# Chain-amplified ozone loss in alkaline ozonated water

Ozonated water that is made alkaline with ammonia loses ozone before it reaches the organic film. Hydroxide starts the loss, and a radical chain multiplies it. The derivation below gives the loss rate as a function of the hydroxide, ozone and scavenger concentrations, and then the ozone that survives a given transit time.

## Premises and conventions

Consider a uniform parcel of liquid at constant temperature. No ozone enters or leaves it, and it has not yet met the wafer. The symbols are

- $o=[\mathrm{O_3}]$, the ozone concentration;
- $h=[\mathrm{OH^-}]$, the hydroxide concentration;
- $s=[\mathrm{S}]$, the scavenger concentration;
- $w=[\mathrm{HO_2^\bullet}]+[\mathrm{O_2^{\bullet-}}]$, the concentration of superoxide equivalents;
- $y=[{}^\bullet\mathrm{OH}]$, the concentration of hydroxyl radicals.

Each rate $v_i$ counts reaction events, in moles per volume and time, for the step as written. The model contains four steps.

**1. Initiation**, with rate $v_1=k_1ho$:

$$\mathrm{O_3+OH^-\rightarrow HO_2^\bullet+O_2^{\bullet-}}$$

One event consumes one ozone molecule and makes two superoxide equivalents. In the alkaline liquid, $\mathrm{HO_2^\bullet}$ is taken to deprotonate rapidly:

$$\mathrm{HO_2^\bullet+OH^-\rightarrow O_2^{\bullet-}+H_2O}$$

**2. Conversion**, with rate $v_2=k_2wo$:

$$\mathrm{O_2^{\bullet-}+O_3\rightarrow O_3^{\bullet-}+O_2}$$

$$\mathrm{O_3^{\bullet-}+H_2O\rightarrow {}^\bullet OH+OH^-+O_2}$$

The second of these reactions is taken to follow the first at once. One conversion therefore consumes one superoxide equivalent and one ozone molecule, and makes one hydroxyl radical.

**3. Propagation**, with rate $v_p=k_pyo$:

$$\mathrm{{}^\bullet OH+O_3\rightarrow HO_2^\bullet+O_2}$$

One event consumes one hydroxyl radical and one ozone molecule, and returns one superoxide equivalent.

**4. Termination**, with rate $v_s=k_sys$:

$$\mathrm{{}^\bullet OH+S\rightarrow products}$$

The products are taken to react neither with ozone nor with hydroxide, and to release no superoxide.

Ammonia enters the model through $h$ alone, by the equilibrium $\mathrm{NH_3+H_2O\rightleftharpoons NH_4^++OH^-}$. Its own reactions with ozone and with radicals are left out. All other reactions, including those between two radicals, are left out as well.

## Balances for the radicals and for ozone

Superoxide equivalents are made in pairs by initiation and singly by propagation. Conversion removes them:

$$\frac{dw}{dt}=2v_1+v_p-v_2 .$$

Hydroxyl radicals are made by conversion and removed by propagation and termination:

$$\frac{dy}{dt}=v_2-v_p-v_s .$$

Ozone is consumed once in each of the first three steps and not in the fourth:

$$-\frac{do}{dt}=v_1+v_2+v_p .$$

The task is to express $v_2$ and $v_p$ through $v_1$.

## The radical steady state

Suppose that $o$, $h$ and $s$ change slowly compared with the radical concentrations. The radical balances are then linear equations with constant coefficients. With the abbreviations

$$A=k_2o,\qquad B=k_po,\qquad C=k_ss,$$

they read

$$\frac{d}{dt}\begin{pmatrix}w\\y\end{pmatrix}=
\begin{pmatrix}-A&B\\A&-(B+C)\end{pmatrix}
\begin{pmatrix}w\\y\end{pmatrix}+
\begin{pmatrix}2v_1\\0\end{pmatrix}.$$

The determinant of the matrix is $A(B+C)-AB=AC$. It is positive, so there is one steady state.

To see that the radicals approach it, write a decaying deviation as $e^{-\lambda t}$. The characteristic equation becomes

$$\lambda^2-\Sigma\lambda+AC=0,\qquad \Sigma=A+B+C .$$

Its discriminant is

$$\Sigma^2-4AC=(A-C)^2+B^2+2B(A+C)>0 .$$

Both roots are therefore real. Their sum $\Sigma$ and their product $AC$ are positive, so both roots are positive and every deviation decays.

The smaller root sets the slowest decay. Rearranging the characteristic equation gives $\lambda=AC/(\Sigma-\lambda)$. Since the two roots add up to $\Sigma$, the denominator is the other root, which is positive and smaller than $\Sigma$. Hence

$$\lambda>\Lambda,\qquad \Lambda=\frac{AC}{A+B+C}=\frac{k_2o\,k_ss}{(k_2+k_p)o+k_ss}.$$

The steady-state premise can now be stated as a condition: the relative loss rate of ozone must be small compared with $\Lambda$. The illustration at the end checks it.

## Solving for the three rates

Set both time derivatives to zero and add the two radical balances. Conversion and propagation cancel, because they change one radical into the other without changing the number of radicals. What remains is

$$0=2v_1-v_s\quad\Longrightarrow\quad v_s=2v_1 .$$

Termination removes radicals as fast as initiation supplies them. Inserting the rate laws gives the hydroxyl concentration:

$$k_sys=2k_1ho\quad\Longrightarrow\quad y=\frac{2k_1ho}{k_ss}.$$

Now define the dimensionless chain ratio

$$x=\frac{v_p}{v_s}=\frac{k_po}{k_ss}.$$

It compares the two fates of a hydroxyl radical: reaction with ozone and reaction with the scavenger. With $v_s=2v_1$, the propagation rate is

$$v_p=xv_s=2xv_1 .$$

The steady hydroxyl balance then gives the conversion rate:

$$v_2=v_p+v_s=2(1+x)v_1 .$$

Insert both into the ozone balance:

$$-\frac{do}{dt}=v_1\left[1+2(1+x)+2x\right]=v_1(3+4x).$$

In the original quantities the result is

$$\boxed{-\frac{d[\mathrm{O_3}]}{dt}=k_1[\mathrm{OH^-}][\mathrm{O_3}]\left\{3+\frac{4k_p[\mathrm{O_3}]}{k_s[\mathrm{S}]}\right\}}$$

The constant $k_2$ has dropped out. It fixes how much superoxide is present at steady state, but the conversion rate is set by the supply of radicals.

## A second count, radical by radical

The factor $3+4x$ can also be found by following single radicals. A hydroxyl radical meets ozone with probability

$$p=\frac{v_p}{v_p+v_s}=\frac{x}{1+x},$$

and meets the scavenger with probability $1-p=1/(1+x)$.

Start with one superoxide equivalent. Its conversion consumes one ozone molecule. Each later return to superoxide costs two more: one in propagation and one in the next conversion. A radical that returns $n$ times before termination has consumed $2n+1$ ozone molecules, and this happens with probability $p^n(1-p)$. The mean consumption is

$$\sum_{n=0}^{\infty}(2n+1)p^n(1-p)=1+\frac{2p}{1-p}=1+2x .$$

Initiation itself consumes one ozone molecule and starts two such histories. The total per initiation is

$$1+2(1+2x)=3+4x,$$

in agreement with the rate balance. The 3 is the ozone lost without any regeneration. The 4 arises because two radicals each spend two ozone molecules per return.

## Hydroxide balance

The same steps show what the chain does to hydroxide. One initiation, the deprotonation of its $\mathrm{HO_2^\bullet}$ and two conversions add up to

$$\mathrm{3\,O_3+H_2O\rightarrow 2\,{}^\bullet OH+4\,O_2}.$$

One propagation, one deprotonation and one conversion add up to

$$\mathrm{2\,O_3\rightarrow 3\,O_2}.$$

Hydroxide appears in neither sum. It is consumed in some steps and returned in others, so within this model $h$ stays constant while ozone decays.

## Reaction order and scavenger demand

Let $r=-do/dt$. At fixed $h$ and $s$, the local reaction order in ozone is

$$\frac{d\ln r}{d\ln o}=1+\frac{4x}{3+4x}=\frac{3+8x}{3+4x}.$$

It tends to 1 for $x\to0$ and to 2 for $x\to\infty$. A more concentrated ozone feed therefore has a larger relative loss rate at the same hydroxide and scavenger concentrations.

The result can also be solved for the scavenger. If the loss per initiation is to equal a chosen value $G>3$, then $G=3+4x$ requires

$$s=\frac{4k_po}{k_s(G-3)} .$$

More scavenger lowers $G$ towards 3 but not below it. The remaining loss is proportional to $k_1h$, and within the model it falls when less hydroxide is present.

## Ozone left after a transit time

Let $s$ be constant too, which holds if the scavenger is in sufficient excess. Define $\kappa=k_1h$ and $\beta=k_p/(k_ss)$, so that $x=\beta o$. The rate law becomes

$$-\frac{do}{dt}=\kappa o(3+4\beta o).$$

Separate the variables and use the partial fractions

$$\frac{1}{o(3+4\beta o)}=\frac13\left(\frac1o-\frac{4\beta}{3+4\beta o}\right).$$

Integration from $o_0$ at time zero to $o$ at time $t$ gives

$$3\kappa t=\ln\frac{o_0(3+4\beta o)}{o(3+4\beta o_0)} .$$

Taking the exponential and collecting the terms in $o$ yields

$$o\left[(3+4\beta o_0)e^{3\kappa t}-4\beta o_0\right]=3o_0 .$$

With $x_0=\beta o_0$, the surviving fraction is

$$\frac{o(t)}{o_0}=\frac{3e^{-3\kappa t}}{3+4x_0\left(1-e^{-3\kappa t}\right)} .$$

Setting $o=o_0/2$ in the logarithmic form gives the time to lose half of the initial ozone:

$$t_{1/2}=\frac{1}{3\kappa}\ln\frac{6+4x_0}{3+4x_0}.$$

The excess of scavenger can be checked without a further integration. Termination consumes two scavenger molecules per initiation, if each event uses up one. Ozone loss is at least three molecules per initiation. The scavenger consumed is therefore at most $\tfrac23(o_0-o)$, which must be small compared with $s$.

## Numerical illustration: from the ammonia mixing point to the nozzle

Take a model line in which ammonia and a terminating scavenger are mixed into ozonated water, and the liquid then travels to the nozzle. The concentrations and the transit time are given conditions. The four rate constants are assumed parameters of the model. Concentrations are in mol/m³, where 1 mol/m³ equals 1 mmol/L.

| Quantity | Value | Unit | Status |
|---|---:|---|---|
| initial ozone, $o_0$ | 0.2 | mol/m³ | given |
| hydroxide, $h$ | 0.1 | mol/m³ | given |
| scavenger, $s$ | 2 | mol/m³ | given |
| transit time, $t$ | 5 | s | given |
| initiation, $k_1$ | 0.1 | m³/(mol s) | assumed |
| conversion, $k_2$ | 10⁶ | m³/(mol s) | assumed |
| propagation, $k_p$ | 10⁵ | m³/(mol s) | assumed |
| termination, $k_s$ | 10⁴ | m³/(mol s) | assumed |

**Chain ratio and initial loss.** The initial chain ratio is $x_0=k_po_0/(k_ss)=$ 1. Each initiation therefore costs $3+4x_0=$ 7 ozone molecules. With $\kappa=k_1h=$ 0.0100 s⁻¹, the initial loss rate is 0.0140 mol/(m³ s).

**Ozone at the nozzle.** The surviving fraction after the transit is 0.726, which leaves 0.145 mol/m³ of ozone. Without regeneration, that is with $k_p=0$, the fraction would be $e^{-3\kappa t}=$ 0.861. The time to lose half of the initial ozone is 11.9 s.

The surviving fraction $o(t)/o_0$ is plotted against the transit time for two scavenger concentrations and for the case without regeneration, with $o_0=$ 0.2 mol/m³, $h=$ 0.1 mol/m³ and the other rate constants held at their values in the table. More scavenger raises the curve towards the one for $k_p=0$, but even there ozone continues to decay.

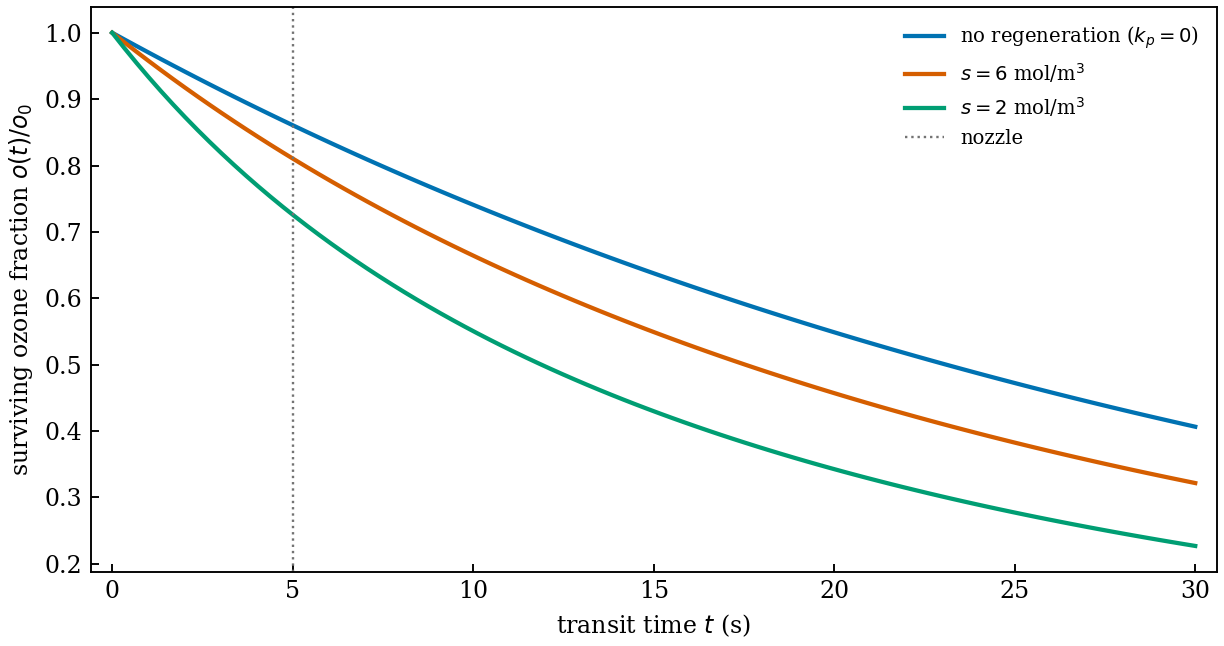

**Check of the scavenger excess.** The bound $\tfrac23(o_0-o)/s$ on the consumed share of scavenger is 1.83 %, so treating $s$ as constant is consistent with the result.

**Check of the steady state.** The bound $\Lambda$ increases with $o$, so its smallest value during the transit is the one at the nozzle, 1.62 × 10⁴ s⁻¹. The relative loss rate of ozone is largest at the mixing point, where it is $\kappa(3+4x_0)=$ 0.0700 s⁻¹. The ratio of the second rate to the first is 4.33 × 10⁻⁶. The radicals thus adjust much faster than ozone decays, as the steady-state premise requires.